## Does cutting a charge-trap memory hole in half make its retention noisier?

I am comparing two versions of a model cell in a vertical memory hole. In the first, gate, blocking oxide, trap nitride, tunnel oxide and channel are full concentric cylinders. In the second, a cut along the hole axis divides all of them into two equal half-cylinder cells, each with its own gate and channel.

Data for both versions:

- inner radius of the gate: 50 nm
- blocking oxide: 7 nm thick, assumed relative permittivity 3.9
- trap nitride: 6 nm thick, assumed relative permittivity 7.5
- tunnel oxide: 5 nm thick, same permittivity as the blocking oxide
- gate length along the hole: 25 nm
- threshold window (programmed minus charge-free threshold): 3 V
- mean fraction of the stored electrons lost during storage: 0.05
- largest threshold loss that the read level tolerates: 250 mV

The stored electrons sit on a thin sheet at mid-nitride. The number lost from a cell follows a Poisson distribution. The cut has zero width, and edge fields are neglected.

1. By how much does one electron shift the threshold in each version?
2. What are the mean and the standard deviation of the threshold loss?
3. What fraction of cells loses more than the tolerated amount?
4. How do the step and the spread change if the cut instead removes a wedge of 20° on each side of the hole?

My difficulty is with part 2. A half cell loses half as many electrons, but each one counts twice. Why doesn't that cancel?

---

## Answer

It cancels in the mean but not in the spread. The step per electron doubles, while the standard deviation of the number lost falls only by $\sqrt2$. The threshold spread therefore grows by $\sqrt2$.

### Premises and symbols

Take a sector of angle $\theta$, so that $\theta=2\pi$ is the full cylinder and $\theta=2\pi/m$ is one of $m$ equal sectors. Neglecting edge fields means that the field is radial and that no flux leaves through the cut planes or the ends of the cell. The trapped charge counts as evenly spread over its sheet, so the threshold depends on the total charge and not on where each electron sits.

Let $q>0$ be the elementary charge and $L$ the gate length. The radii are

- $r_g=$ 50 nm at the gate,
- $r_2=$ 43 nm at the boundary between nitride and blocking oxide,
- $r_t=$ 40 nm at the charge sheet,
- $r_c=$ 32 nm at the channel surface.

Threshold is defined by a fixed channel surface potential and a fixed channel charge per unit angle. This makes the criterion the same for a full cylinder and for a sector.

### Step 1: from trapped charge to threshold

Apply Gauss's law to a sector surface of radius $r$ and area $\theta rL$. Let $Q_c$ be the charge at and inside the channel surface, and $Q_t$ the charge on the trap sheet. The radial displacement is

$$
D(r)=\begin{cases}\dfrac{Q_c}{\theta Lr}, & r_c<r<r_t,\\ \dfrac{Q_c+Q_t}{\theta Lr}, & r_t<r<r_g.\end{cases}
$$

The potential difference from channel to gate is $-\int_{r_c}^{r_g}D/\varepsilon\,dr$, where $\varepsilon$ is the local permittivity. At threshold, $Q_c$ and the channel potential are the same with and without trapped charge. Subtracting the two cases removes every term in $Q_c$, along with the constant contact potential:

$$
\Delta V_T=-\frac{Q_t}{\theta L}\int_{r_t}^{r_g}\frac{dr}{\varepsilon(r)\,r}.
$$

The tunnel oxide has dropped out, because the trapped charge changes the field only between its own sheet and the gate. Split the integral at $r_2$ and write $\varepsilon=\varepsilon_0\kappa$, with $\kappa_N$ for the nitride and $\kappa_{ox}$ for the oxide. Then $\Delta V_T=-Q_t/C_\theta$, with the gate-to-charge capacitance

$$
C_\theta=\frac{\theta\,\varepsilon_0L}{s},\qquad
s=\frac{\ln(r_2/r_t)}{\kappa_N}+\frac{\ln(r_g/r_2)}{\kappa_{ox}}.
$$

For $n$ electrons $Q_t=-nq$, so the threshold rises by $nq/C_\theta$. One electron contributes the step $\delta_\theta=q/C_\theta$.

For $m$ equal sectors, with $C_1$ and $\delta_1$ denoting the uncut cylinder,

$$
C_m=\frac{C_1}{m},\qquad \delta_m=\frac{q}{C_m}=m\,\delta_1 .
$$

**Numbers for part 1.** The dimensionless sum is $s=$ 0.04832. With $\varepsilon_0=$ 0.008854 aF/nm, the full cylinder has

$$
C_1=\frac{2\pi\,(0.008854\ \text{aF/nm})(25\ \text{nm})}{0.04832}=28.8\ \text{aF},
$$

and each half has $C_2=$ 14.4 aF. With $q=$ 0.1602 aC, and with 1 aC/aF = 1 V, the steps are

$$
\delta_1=\frac{q}{C_1}=5.57\ \text{mV},\qquad
\delta_2=\frac{q}{C_2}=11.1\ \text{mV}.
$$

### Step 2: mean and spread of the loss

The threshold window $V_w$ is the same for both versions. It requires

$$
N_m=\frac{V_w}{\delta_m}=\frac{C_1V_w}{mq}
$$

electrons per cell. This gives $N_1=$ 539.0 and $N_2=$ 269.5, kept unrounded as parameters of the model.

Let $K$ be the number of electrons lost and $f$ the mean fraction lost. The mean number lost is $\lambda_m=fN_m$, and a Poisson distribution has variance equal to its mean. The threshold loss is $K\delta_m$, so its mean is

$$
\langle K\rangle\,\delta_m=fN_m\delta_m=fV_w .
$$

Here $m$ has cancelled, which is the cancellation you expected. The standard deviation is

$$
\sigma_m=\delta_m\sqrt{fN_m}
=\frac{mq}{C_1}\sqrt{\frac{fC_1V_w}{mq}}
=\sqrt{\frac{m\,f\,q\,V_w}{C_1}}
=\sqrt m\,\sigma_1 .
$$

The step contributes a factor $m$ and the counting fluctuation a factor $1/\sqrt m$, which leaves $\sqrt m$.

**Numbers for part 2.** The mean loss in both versions is

$$
fV_w=0.05\times 3\ \text{V}=150\ \text{mV}.
$$

The spreads are

$$
\sigma_1=(5.57\ \text{mV})\sqrt{27.0}=28.9\ \text{mV},
$$

$$
\sigma_2=(11.1\ \text{mV})\sqrt{13.5}=40.9\ \text{mV}.
$$

Their ratio is $\sqrt2=$ 1.414.

**The same result by averaging.** Imagine the uncut sheet as two halves that lose $K_a$ and $K_b$ electrons independently. Because $\delta_1=\delta_2/2$, its threshold loss is

$$
\delta_1(K_a+K_b)=\frac{\delta_2K_a+\delta_2K_b}{2}.
$$

The uncut cell thus reports the average of two independent half-cell losses. Averaging two independent quantities of equal variance divides the standard deviation by $\sqrt2$. The cut takes that averaging away.

**What the Poisson premise does here.** Suppose instead that exactly $N_m$ electrons are present and each leaves independently with probability $f$. The count is then binomial, with variance $N_mf(1-f)$. Both spreads are multiplied by $\sqrt{1-f}=$ 0.975, and their ratio remains $\sqrt m$. The Poisson form is the limit of small $f$ at fixed $fN_m$.

### Step 3: cells beyond the tolerated loss

A cell exceeds the tolerated loss $V_M$ when $K\delta_m>V_M$. The fraction of such cells is the Poisson tail

$$
P_m=\sum_{k>V_M/\delta_m}e^{-\lambda_m}\frac{\lambda_m^k}{k!}.
$$

For the full cylinder $V_M/\delta_1=$ 44.9, so the sum starts at 45 lost electrons. For the half cylinder $V_M/\delta_2=$ 22.5, so it starts at 23.

| Quantity | Full cylinder | Half cylinder |
|---|---:|---:|
| Gate-to-charge capacitance (aF) | 28.8 | 14.4 |
| Step per electron (mV) | 5.57 | 11.1 |
| Mean number of electrons lost | 27.0 | 13.5 |
| Mean threshold loss (mV) | 150 | 150 |
| Standard deviation (mV) | 28.9 | 40.9 |
| Cells beyond the tolerated loss (%) | 0.0913 | 1.12 |

The tail fraction rises by a factor of 12.3, although the mean loss is unchanged and the standard deviation grows only by $\sqrt2$. The tolerated loss lies 3.46 standard deviations above the mean for the full cylinder, and 2.45 for the half cylinder.

The plot below shows the Poisson probability of each threshold loss divided by the step $\delta_m$, for a window of 3 V, a mean lost fraction of 0.05 and a gate length of 25 nm. Only whole numbers of lost electrons occur, at multiples of $\delta_m$; the smooth curves interpolate between them by replacing $k!$ with the gamma function. Both versions have the same mean loss of 150 mV, but the half cylinder has the lower, broader distribution and visibly more weight beyond the tolerated 250 mV.

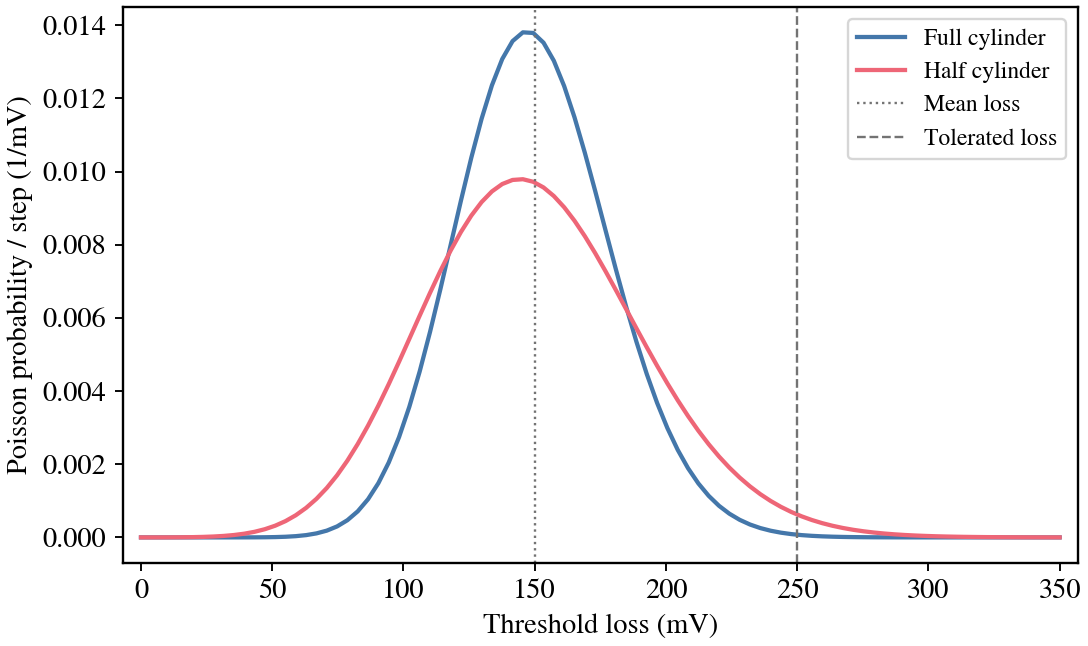

### Step 4: a cut that removes material

Let the cut remove two opposite wedges, each of angle 20° and bounded by radial planes. Each remaining cell gives up half a wedge at either end and keeps an angle of 160°. The derivation in step 1 holds for any $\theta$ under the same no-edge-field premise, so $m$ is replaced by $2\pi/\theta$:

$$
\frac{\delta_\theta}{\delta_1}=\frac{2\pi}{\theta}=2.25,\qquad
\frac{\sigma_\theta}{\sigma_1}=\sqrt{\frac{2\pi}{\theta}}=1.50.
$$

The step becomes 12.5 mV and the spread 43.3 mV. The mean loss stays at 150 mV, because the window and the mean fraction lost are unchanged.

### What would restore the original spread?

Inserting $C_\theta$ into the spread gives

$$
\sigma_\theta^2=\frac{f\,q\,V_w\,s}{\varepsilon_0\,\theta L}.
$$

At fixed radii, permittivities, window and loss fraction, the spread depends on the product $\theta L$. A zero-width cut halves $\theta$, so the gate length must double, from 25 nm to 50 nm, to bring the spread back to 28.9 mV. Two such half cells side by side then occupy the same total gate length as two uncut cells stacked one above the other. At equal spread, this cut therefore gains no cells per unit of gate length.